# Reading the field inside a long polarized rod

A rod of square cross-section $a\times a$ and length $c$ carries a fixed, uniform polarization $P$ along its length. It has no electrodes and no compensating charge. Its bound charge therefore sits only on the two end faces, and the field of those faces opposes $P$.

The depolarization factor measures the axial part of this field as a fraction of what a very wide plate, polarized along its normal, would have. The local factor $n_c$ has a geometric meaning: it is the solid angle filled by the two charged faces, divided by $4\pi$. Its average over the volume is $N_c$. Both follow from Coulomb's law in closed form.

In panel (b), go up the vertical grid lines and read the black line for the mean and the green line for the centre. The logarithmic scale allows about 5% precision. The last row of the table is for your own readings.

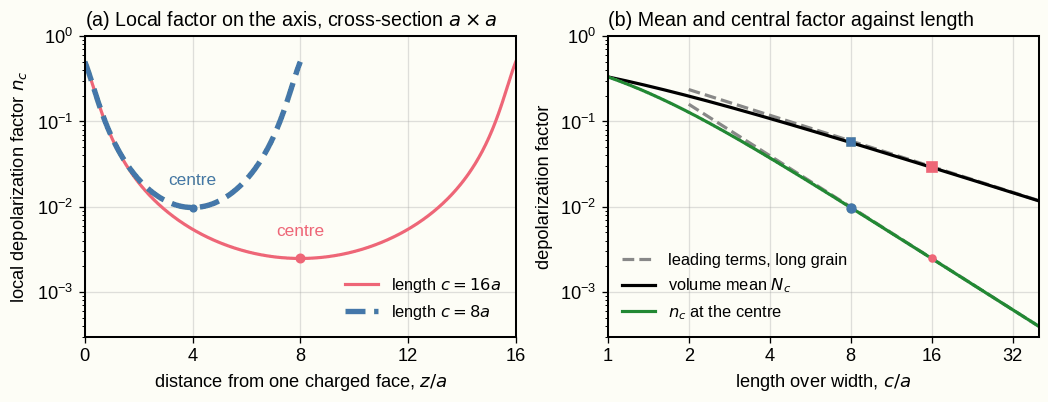

| $c/a$ | mean $N_c$ | centre $n_c$ | $N_c\times c/a$ | $n_c\times (c/a)^2$ |
|---:|---:|---:|---:|---:|
| 4 | 0.11 | 0.037 | 0.44 | 0.59 |
| 8 | 0.057 | 0.010 | 0.46 | 0.64 |
| 16 | 0.029 | 0.0025 | 0.46 | 0.64 |
| 32 | … | … | … | … |

## What the products show

From $c/a=8$ on, the last two columns hardly change, and your row should agree within reading error. The two factors follow different laws:

$$N_c\approx 0.47\,\frac{a}{c},\qquad n_c(\text{centre})\approx 0.64\,\frac{a^2}{c^2}.$$

The second is the shrinking solid angle of two distant faces. The first has its origin at the left edge of panel (a), where the blue and salmon curves run together: a rod twice as long has nearly the same end region. The added length contributes little to the sum of the field over the volume, but it does enter the division by volume.

The fourth column also measures an energy. The depolarization energy per volume is proportional to $N_c$, so at fixed $a$ and $P$ the total energy is proportional to $N_c\,c$. That product has almost levelled off: doubling the rod from $8a$ to $16a$ doubles the polarized material at almost no extra depolarization energy.

The mean is also a poor guide to the field at a typical place. Carry the height of the salmon square in panel (b) across to the salmon curve in panel (a). The curve crosses that height less than two widths from each end. Over more than three quarters of the axis, the local factor is below the volume mean.

## A new case: 20 nm wide, 1 µm long

Here $c/a=50$, beyond the plotted range. The two laws give

$$N_c\approx\frac{0.47}{50}=0.0094,\qquad n_c(\text{centre})\approx\frac{0.64}{2500}=0.00026.$$

For a field, take $P=20$ µC/cm² and a relative permittivity of 30 both inside and outside the rod, values of the kind used for ferroelectric hafnia. A factor of 1 then corresponds to 7.53 MV/cm.

- Mean field: $0.0094\times7.53\approx0.071$ MV/cm.
- Field at the centre: $0.00026\times7.53\approx0.0020$ MV/cm.
- Field on the axis just inside an end face: $0.50\times7.53\approx3.8$ MV/cm.

A rough coercive field for such a material is 1 MV/cm, which corresponds to a local factor of $1/7.53\approx0.13$. Find that height on the shared left part of the curves in panel (a), read $z/a$, and multiply by 20 nm. The same reading serves the longer rod, because this close to one end the other face hardly matters.

The result is less than one width. On the axis, the opposing field exceeds the coercive field only in two caps, each shorter than 20 nm, in a rod of 1000 nm. The ends are where a fixed, uncompensated polarization first becomes doubtful, although the mean field is some fourteen times below the coercive value.